# Neutral segregation and the boron profile beneath a growing oxide

## 1. Balance at the moving interface

A (100) silicon wafer, uniformly doped with boron at concentration $C_b$, is oxidised in dry oxygen. The coordinate $x$ is fixed to the silicon lattice and points into the wafer from its original surface. When the oxide has thickness $X$, silicon of thickness $s=bX$ has been consumed, with $b$ constant, and the interface lies at $x=s$.

The segregation coefficient is defined as

$$m=\frac{C_s}{C_{ox}},$$

where $C_s$ and $C_{ox}$ are the boron concentrations on the silicon and oxide sides of the interface. Boron is taken to be immobile in the oxide, and none is lost at the interface.

In a time $dt$ the interface sweeps up $C_s\,ds$ boron atoms per unit area. The new oxide takes up $C_{ox}\,dX$. The difference enters the silicon, so the flux in the direction of $+x$ is

$$J=C_s\frac{ds}{dt}-C_{ox}\frac{dX}{dt}=C_s\frac{dX}{dt}\left(b-\frac1m\right).$$

For a growing oxide and $C_s>0$ this flux vanishes at the neutral value

$$m_n=\frac1b .$$

It is positive for $m>m_n$ and negative for $m<m_n$. At $m=m_n$ the uniform profile $C=C_b$ satisfies both the diffusion equation and the interface balance, whatever the growth law $X(t)$. Since $b<1$ for an oxide thicker than the silicon it consumes, the neutral value exceeds one. In the interval $1<m<1/b$ the silicon side holds the higher concentration and yet supplies boron to the oxide.

The task is to infer $b$, $m$ and the boron diffusivity $D$ in the silicon from a depth profile taken after oxidation.

## 2. Profile for parabolic growth

Four further premises fix the profile. The segregation coefficient $m$ is constant. The oxide grows as $X\propto\sqrt t$ from zero thickness. The silicon is thick enough to count as semi-infinite. Boron in it moves by the flux $-D\,\partial C/\partial x$ with constant $D$. With the diffusion length $L=2\sqrt{Dt}$, the ratio

$$\lambda=\frac sL$$

is then constant in time, and the diffusion equation has the solution

$$C(x,t)=C_b-K\,\mathrm{erfc}\!\left(\frac xL\right),\qquad C_s=C_b-K\,\mathrm{erfc}\,\lambda .$$

Thus $C_s$ is constant, and so is $C_{ox}=C_s/m$: the oxide contains a flat boron plateau.

The amplitude $K$ follows from the interface balance. Define

$$P=\frac{C_{ox}}b=\frac{C_{ox}X}{s},$$

which is the boron content of the oxide divided by the thickness of silicon consumed. Because $ds/dt=\lambda L/(2t)$ and $D/L=L/(4t)$, the balance $-D\,\partial C/\partial x=(C_s-P)\,ds/dt$ at $x=s$ becomes

$$K=\sqrt\pi\,\lambda e^{\lambda^2}(P-C_s).$$

Let

$$g(\lambda)=\sqrt\pi\,\lambda e^{\lambda^2}\mathrm{erfc}\,\lambda=\int_0^\infty e^{-v-v^2/(4\lambda^2)}\,dv .$$

The integral shows that $g$ rises monotonically from 0 to 1 as $\lambda$ runs from 0 to infinity. Inserting $K$ into the expression for $C_s$ gives

$$C_b=(1-g)\,C_s+g\,P .$$

The bulk concentration is therefore a weighted mean of $C_s$ and $P$, and lies between them. Since $C_s/P=mb$, there are three cases:

- For $mb<1$, $C_s<C_b<P$: the silicon is depleted.
- For $mb=1$, $C_s=C_b=P$: the profile is flat.
- For $mb>1$, $C_s>C_b>P$: boron piles up.

Eliminating $C_s$ from $K$ gives

$$K=\frac{\sqrt\pi\,\lambda e^{\lambda^2}}{1-g(\lambda)}\,(P-C_b).$$

## 3. Data

The following values were made for the exercise and rounded as data are. The oxidation time, $t=$ 3600 s, is taken as exact. The thickness $X$ is that of the oxide, and $s$ is the depth of the interface below the original surface, read as a step after removal of the oxide. The depths $z_1$ and $z_2$ are measured from the interface into the silicon. Errors are standard deviations, independent of one another.

| Quantity | Value | Standard error |
|---|---|---|
| Oxide thickness $X$ | 160 nm | 1 nm |
| Silicon consumed $s$ | 70 nm | 1 nm |
| Bulk boron $C_b$ | 1.00 × 10¹⁷ cm⁻³ | 2 % |
| Oxide plateau $C_{ox}$ | 1.30 × 10¹⁷ cm⁻³ | 4 % |
| First depth $z_1$ | 50 nm | 2 nm |
| Boron $C_1$ at $z_1$ | 4.70 × 10¹⁶ cm⁻³ | 2 % |
| Second depth $z_2$ | 200 nm | 2 nm |
| Boron $C_2$ at $z_2$ | 7.20 × 10¹⁶ cm⁻³ | 2 % |

The interface concentration $C_s$ is not among the data. The reading $C_2$ is withheld from the inversion and serves as a check.

## 4. Inversion

**The neutral coefficient.** The two thicknesses give $b=s/X=$ 0.438. Hence

$$m_n=\frac Xs,\qquad \left(\frac{\sigma_{m_n}}{m_n}\right)^2=\left(\frac{\sigma_X}{X}\right)^2+\left(\frac{\sigma_s}{s}\right)^2,$$

which gives $m_n=$ 2.29 ± 0.04.

**The sign of the redistribution.** The weighted mean makes $P>C_b$ equivalent to $mb<1$. The data give $P/C_b=$ 2.97 ± 0.14, where the relative variance is the sum of those of $C_{ox}$, $X$, $s$ and $C_b$. The ratio exceeds one by 14 standard errors, so the silicon is depleted. This conclusion requires neither $D$ nor a reading inside the depleted region.

**The ratio $\lambda$.** Write $\zeta=z_1/s$ and $\eta=(1+\zeta)\lambda$. The first reading lies at $x=s+z_1$, where $x/L=\eta$. Dividing the deficit there by $P-C_b$ removes the concentration scale:

$$\rho\equiv\frac{C_b-C_1}{P-C_b}=H(\lambda),\qquad H(\lambda)=\frac{\sqrt\pi\,\lambda e^{\lambda^2}\,\mathrm{erfc}\,\eta}{1-g(\lambda)} .$$

The left side is 0.269. A bracket that contains exactly one physical root is found as follows. The weighted mean gives $C_s=(C_b-gP)/(1-g)$, so $C_s>0$ requires $g(\lambda)<C_b/P$. As $g$ is monotonic, this means $\lambda<\lambda_{max}$, with $g(\lambda_{max})=C_b/P$ and $\lambda_{max}=$ 0.245.

To show that $H$ increases throughout this range, define

$$\kappa(u)=\frac{2u\,e^{-u^2}}{\sqrt\pi\,\mathrm{erfc}\,u}.$$

Differentiation of $g$ gives $\lambda g'=(1+2\lambda^2)g-2\lambda^2$. The logarithmic derivative of $H$ is then

$$h\equiv\frac{d\ln H}{d\ln\lambda}=1+2\lambda^2+\frac{\lambda g'}{1-g}-\kappa(\eta)=\frac1{1-g(\lambda)}-\kappa(\eta).$$

The function $\kappa$ increases with its argument, because $e^{u^2}\mathrm{erfc}\,u=(2/\sqrt\pi)\int_0^\infty e^{-v^2-2uv}dv$ decreases. At the upper end of the range $\kappa$ equals 0.721, which is below one, while $1/(1-g)$ exceeds one. Hence $h>0$ throughout. Since $H$ starts at zero and reaches 0.384 at $\lambda_{max}$, above the measured ratio $\rho$, there is exactly one physical root:

$\lambda=$ 0.161, with $g(\lambda)=$ 0.241.

**The interface concentration and $m$.** The deficits at the interface and at $z_1$ are in the ratio

$$E=\frac{\mathrm{erfc}\,\lambda}{\mathrm{erfc}\,\eta},$$

so that

$$C_s=C_b-E\,(C_b-C_1),\qquad m=\frac{C_s}{C_{ox}} .$$

With $E=$ 1.18, the interface concentration is $C_s=$ 3.76 × 10¹⁶ cm⁻³, and $m=$ 0.289.

**The diffusivity.** The definition of $\lambda$ gives

$$D=\frac{s^2}{4\lambda^2t},$$

with the value 13.1 nm²/s, or 1.31 × 10⁻¹³ cm²/s. The diffusion length is $L=$ 434 nm.

## 5. Transport of errors

Let $\beta_j=\delta d_j/d_j$ denote a small relative error in datum $d_j$. The equation $\rho=H(\lambda)$ contains the data through $\rho$ and through $\zeta$. Differentiating it at fixed $\lambda$ with respect to $\zeta$ gives $\partial\ln H/\partial\zeta=-\kappa(\eta)/(1+\zeta)$. With

$$w=\kappa(\eta)\,\frac{z_1}{s+z_1},$$

the first-order change in $\lambda$ is

$$\delta\ln\lambda=\frac{\delta\ln\rho+w(\beta_z-\beta_s)}{h},$$

$$\delta\ln\rho=\frac{C_b\beta_b-C_1\beta_1}{C_b-C_1}-\frac{P(\beta_{ox}+\beta_X-\beta_s)-C_b\beta_b}{P-C_b}.$$

The factor $E$ changes by

$$\delta\ln E=[\kappa(\eta)-\kappa(\lambda)]\,\delta\ln\lambda+w(\beta_z-\beta_s).$$

Differentiating $m=C_s/C_{ox}$ then gives

$$\delta\ln m=\frac{(1-E)C_b\beta_b+EC_1\beta_1}{C_s}-\frac{C_b-C_s}{C_s}\,\delta\ln E-\beta_{ox}.$$

For the diffusivity,

$$\delta\ln D=2\beta_s-2\,\delta\ln\lambda .$$

The coefficients of $\beta_j$ in the last two results are the sensitivities $S_j=\partial\ln m/\partial\ln d_j$ and $T_j=\partial\ln D/\partial\ln d_j$. For independent errors of relative size $r_j$,

$$\left(\frac{\sigma_m}{m}\right)^2=\sum_jS_j^2r_j^2,\qquad\left(\frac{\sigma_D}{D}\right)^2=\sum_jT_j^2r_j^2 .$$

The table lists the sensitivities and the magnitude of each contribution.

| Datum | $S_j$ | $T_j$ | Contribution to $\sigma_m/m$ (%) | Contribution to $\sigma_D/D$ (%) |
|---|---|---|---|---|
| $C_b$ | −1.35 | −5.31 | 2.71 | 10.6 |
| $C_{ox}$ | −0.447 | 3.35 | 1.79 | 13.4 |
| $C_1$ | 1.80 | 1.97 | 3.60 | 3.94 |
| $X$ | 0.553 | 3.35 | 0.346 | 2.09 |
| $s$ | −0.202 | −0.961 | 0.289 | 1.37 |
| $z_1$ | −0.351 | −0.384 | 1.41 | 1.54 |

Two scaling rules check the entries. Multiplying all three concentrations by one factor leaves $\rho$, $\lambda$ and $m$ unchanged, so the concentration entries sum to zero in both sensitivity columns. Multiplying all three lengths by one factor leaves $\lambda$ and $m$ unchanged and multiplies $D$ by the square of that factor. The length entries therefore sum to 0 for $m$ and to 2 for $D$.

The inferred parameters, with first-order standard errors, are:

- $b=$ 0.438 ± 0.007
- $m=$ 0.289 ± 0.015
- $D=$ 13.1 ± 2.3 nm²/s

The largest contribution to the error of $m$ comes from the silicon reading $C_1$, and the largest to that of $D$ comes from the oxide plateau $C_{ox}$. The errors of $m$ and $D$ share their sources, and their logarithms have the correlation coefficient

$$r_{mD}=\frac{\sum_jS_jT_jr_j^2}{(\sigma_m/m)(\sigma_D/D)},$$

equal to 0.25.

The linear step can be compared with a full inversion for the largest contribution to the error of $D$. Raising $C_{ox}$ by one standard error and solving $\rho=H(\lambda)$ again gives $D=$ 14.9 nm²/s. The linear formula gives 14.8 nm²/s.

## 6. Checks and consequences

**The withheld reading.** The inferred profile predicts

$$C(z_2)=C_b-(C_b-C_1)\,\frac{\mathrm{erfc}[\lambda(1+z_2/s)]}{\mathrm{erfc}\,\eta},$$

which equals 7.11 × 10¹⁶ cm⁻³. It differs from $C_2$ by 8.6 × 10¹⁴ cm⁻³, less than the standard error of the reading itself, 1.4 × 10¹⁵ cm⁻³. Independent errors in the prediction add to the variance of the difference, so the reading agrees with the profile within one standard error.

This comparison of the withheld reading with the inferred profile is shown in the figure, where the boron concentration in the silicon is plotted against the depth $z$ from the interface, for $\lambda=$ 0.161, $s=$ 70 nm and $C_b=$ 1.00 × 10¹⁷ cm⁻³. The curve passes through $C_1$, which was used in the inversion, and close to $C_2$, which was not. It rises from $C_s$ at the interface towards the bulk value, so the depleted region extends well beyond both readings.

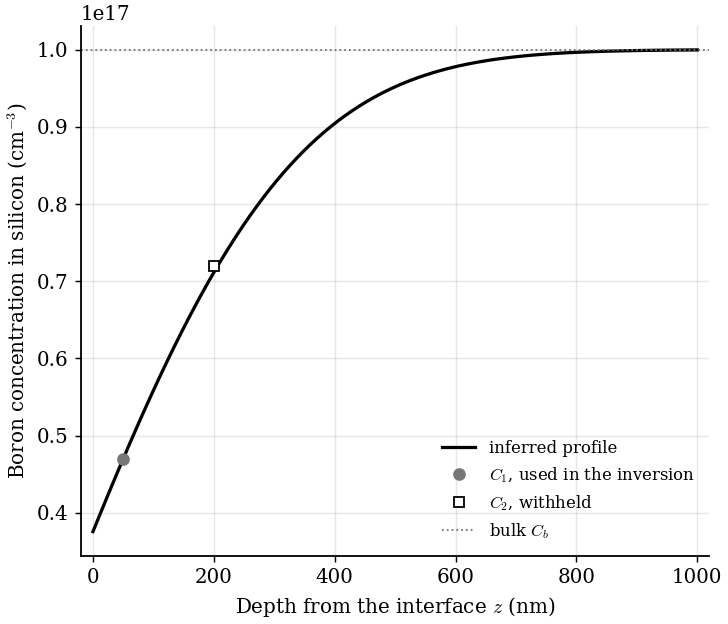

**The boron budget.** Integrating the deficit over the remaining silicon gives

$$\int_s^\infty(C_b-C)\,dx=C_{ox}X-C_bs .$$

The oxide holds 2.08 × 10¹² cm⁻². The silicon consumed originally held 7.00 × 10¹¹ cm⁻². The difference, 1.38 × 10¹² cm⁻², is the net loss from the silicon that remains.

**Distance from neutrality.** The product $mb=C_s/P$ measures the segregation coefficient in units of its neutral value. Its error must be propagated from the data, since $m$ and $b$ share the thicknesses $X$ and $s$:

$$\delta\ln(mb)=\delta\ln m+\beta_s-\beta_X .$$

The result is $mb=$ 0.126 ± 0.007. The inferred coefficient is thus below the neutral value, in agreement with the sign found from $P/C_b$.

**Equal concentrations are not neutral.** The weighted mean can be written as

$$\frac{C_s}{C_b}=\frac1{1+g(\lambda)\left(\dfrac1{mb}-1\right)} .$$

For the inferred $b$ and $\lambda$, a hypothetical dopant with $m=1$ would have $C_s/C_b=$ 0.764. It would be depleted although its concentrations on the two sides of the interface are equal. The ratio reaches one at $m=1/b$, and pile-up requires a larger $m$.